Bohart–Adams breakthrough of an irreversible purifier bed

A fresh bed that takes up an impurity at the rate kc(q₀ − q), fed in plug flow at constant superficial velocity v, passes on the fraction

c/c₀ = exp(T) / [exp(T) + exp(Z) − 1]   for T > 0,
c/c₀ = 0   for T < 0,

with Z = kq₀z/v and T = kc₀(t − εz/v). The derivation below uses oxygen in nitrogen over reduced nickel as its setting.

1. Symbols and premises

z is the distance from the bed inlet and t the time since the feed was switched on.
c(z,t) is the amount of oxygen per volume of gas, and c₀ its constant value in the feed.
q(z,t) is the amount of oxygen bound per volume of bed, where bed volume counts particles and voids together. q₀ is its largest value, the capacity.
ε is the void fraction, the gas volume per bed volume.
v is the superficial velocity, the volume flow of gas divided by the full cross-section of the bed.
k is the uptake coefficient, in volume per amount and time.

The premises are:

(a) The gas moves in plug flow: v is constant, c is uniform over each cross-section, and there is no mixing along z.
(b) Uptake is irreversible and follows ∂q/∂t = kc(q₀ − q), with constant k and q₀.
(c) At t = 0 the bed is fresh, q = 0, and the gas in its voids is free of oxygen, c = 0.
(d) For t > 0 the gas at z = 0 has c = c₀.

2. Oxygen balance

Take a slice of bed between z and z + dz with cross-section A. It holds the oxygen amount (εc + q)A dz. Flow brings in vAc(z) per unit time and carries out vAc(z + dz). Dividing the balance by A dz and letting dz go to zero gives

ε ∂c/∂t + v ∂c/∂z + ∂q/∂t = 0.   (1)

3. Time counted from the arrival of the feed

Gas in the voids moves at v/ε, so the feed reaches position z at t = εz/v. Ahead of it is the gas that filled the bed at t = 0. Following that gas, (1) and premise (b) give

dc/dt = ∂c/∂t + (v/ε) ∂c/∂z = −(k/ε)(q₀ − q)c.

The right side is proportional to c. A concentration that starts at zero therefore stays zero, and q stays zero as well. This proves c = 0 for T < 0. Since the uptake rate is finite, q cannot jump, so q = 0 still holds at the moment of arrival.

Behind the front use the local time τ = t − εz/v. By the chain rule,

∂c/∂t at fixed z = ∂c/∂τ,
∂c/∂z at fixed t = ∂c/∂z at fixed τ − (ε/v) ∂c/∂τ.

Inserted in (1), the two terms in ε ∂c/∂τ cancel. With z and τ as the independent variables there remain

v ∂c/∂z = −kc(q₀ − q),   ∂q/∂τ = kc(q₀ − q).   (2)

4. Dimensionless form

Let u = c/c₀ be the relative concentration and s = 1 − q/q₀ the free fraction of the capacity. With Z = kq₀z/v and T = kc₀τ, equations (2) become

∂u/∂Z = −us,   ∂s/∂T = −us.   (3)

Premise (d) gives u(0,T) = 1. The fresh bed gives s(Z,0) = 1.

5. Solution

The two right sides in (3) are equal, so ∂u/∂Z = ∂s/∂T. This allows both unknowns to be written as derivatives of one function. Define

φ(Z,T) = T + ∫₀^Z s(Z′,T) dZ′.

Then ∂φ/∂Z = s. The other derivative is

∂φ/∂T = 1 + ∫₀^Z (∂s/∂T) dZ′ = 1 + ∫₀^Z (∂u/∂Z′) dZ′ = 1 + u(Z,T) − u(0,T) = u(Z,T).

The second equation of (3) now reads

∂²φ/∂Z∂T = −(∂φ/∂Z)(∂φ/∂T).

Set w = exp(φ). Differentiating twice,

∂²w/∂Z∂T = w[∂²φ/∂Z∂T + (∂φ/∂Z)(∂φ/∂T)] = 0.

Integrating this over the rectangle from (0,0) to (Z,T) gives

w(Z,T) = w(0,T) + w(Z,0) − w(0,0).

The edge values follow from the definition of φ. At Z = 0, φ = T. At T = 0, where s = 1, φ = Z. Hence

w = exp(T) + exp(Z) − 1.

Since u = ∂(ln w)/∂T and s = ∂(ln w)/∂Z,

u = c/c₀ = exp(T) / [exp(T) + exp(Z) − 1],   (4)
s = 1 − q/q₀ = exp(Z) / [exp(T) + exp(Z) − 1].   (5)

Direct differentiation confirms (3): both ∂u/∂Z and ∂s/∂T equal −exp(T + Z)/w², which is −us. Setting Z = 0 in (4) gives u = 1, and setting T = 0 in (5) gives s = 1.

6. Breakthrough time

Let the bed have length L, and write Z_L = kq₀L/v. When the feed first reaches the outlet, T = 0 and (4) gives u = exp(−Z_L). This is the initial slip. After that the outlet concentration rises steadily, because

∂u/∂T = exp(T)[exp(Z_L) − 1]/w² > 0.

Let r be the largest permitted value of c/c₀ at the outlet, with exp(−Z_L) < r < 1. Setting u = r in (4) and collecting exp(T) gives

exp(T)(1 − r) = r[exp(Z_L) − 1].

The limit is therefore reached at

T_b = ln{[r/(1 − r)][exp(Z_L) − 1]},
t_b = εL/v + T_b/(kc₀).   (6)

If r < exp(−Z_L), the outlet exceeds the limit as soon as the feed arrives.

7. How much of the capacity has been used

Divide the first equation of (3) by u and integrate along the bed at fixed T:

ln u(Z_L,T) = −∫₀^{Z_L} s dZ.

The integral is Z_L times the mean free fraction. When the outlet reaches r, the mean used fraction is therefore

f = 1 − ln(1/r)/Z_L.   (7)

Fixed T means that each slice is taken at its own time t = τ + εz/v. At the common clock time t_b, slices nearer the inlet have had up to εL/v longer. Integrating (2) over z shows that the bed takes up at most vc₀ per cross-section and time. The extra uptake is thus at most εLc₀ per cross-section, and it raises f by at most εc₀/q₀.

The balance over all time checks the capacity. Because 1 − u = ∂(T − ln w)/∂T, and T − ln w runs from −Z_L at T = 0 to 0 as T → ∞,

∫₀^∞ (1 − u) dT = Z_L.

Multiplied by v/k, this says that the oxygen retained per cross-section is q₀L, the full capacity.

A bed that retained all oxygen until it was full would break through at

t_s = εL/v + q₀L/(vc₀).

From (6),

Z_L − T_b = ln[(1 − r)/r] − ln[1 − exp(−Z_L)],

which is positive for r ≤ 1/2. For such r the finite uptake rate brings the limit forward by t_s − t_b = (Z_L − T_b)/(kc₀).

8. Illustration: oxygen in nitrogen over a model nickel bed

The feed is nitrogen at 300 K and an absolute pressure of 500 kPa, with an oxygen mole fraction of 2 × 10⁻⁶. The outlet limit is a mole fraction of 10⁻⁹. The bed is 0.3 m long and the superficial velocity, at bed conditions, is 0.05 m/s.

The bed is a model of reduced nickel on a support. Its assumed parameters are a capacity q₀ = 500 mol of O₂ per m³ of bed, an uptake coefficient k = 0.01 m³/(mol s) and a void fraction ε = 0.4. The results below belong to this model.

Step 1, feed concentration. For an ideal gas, c₀ is the mole fraction times the pressure, divided by the gas constant times the temperature: c₀ = 4.01 × 10⁻⁴ mol/m³.

Step 2, bed length in dimensionless form. Z_L = kq₀L/v = 30. The initial slip corresponds to an outlet mole fraction of 1.87 × 10⁻¹⁹, which is below the limit.

Step 3, permitted ratio. r = 5.00 × 10⁻⁴, so (6) gives T_b = 22.4.

Step 4, breakthrough time. The time unit 1/(kc₀) is 2.89 days, and the feed crosses the bed in εL/v = 2.40 s. Equation (6) gives

t_b = 64.7 days.

Step 5, use of the capacity. The bed would be full at t_s = 86.6 days if it retained all oxygen until then. The limit is reached 21.9 days earlier. By (7), the used fraction at breakthrough is f = 74.7 %, and the correction for a common clock time is at most 3.21 × 10⁻⁵ percentage points.

The outlet concentration rises almost exponentially through the limit r at t_b, then bends over near t_s and approaches the feed value. The curve is c/c₀ from (4) at z = L on a logarithmic scale, with Z_L = 30 and 1/(kc₀) = 2.89 days held fixed.

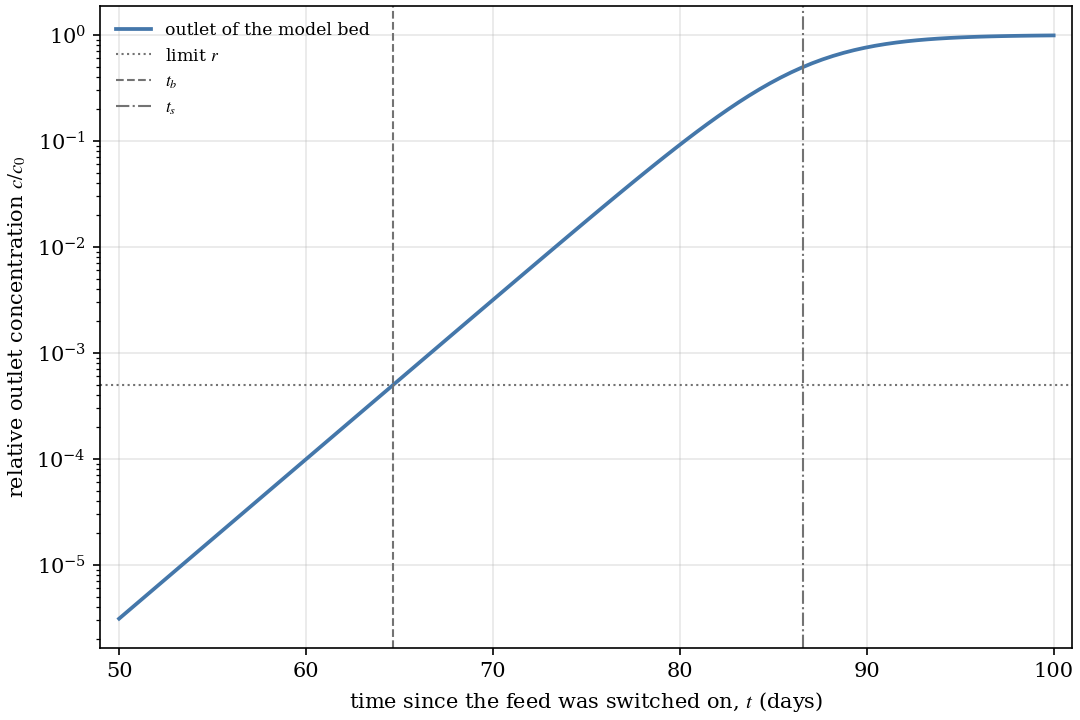

The model bed must therefore be replaced or regenerated by day 64.7, with 25.3 % of its capacity still free.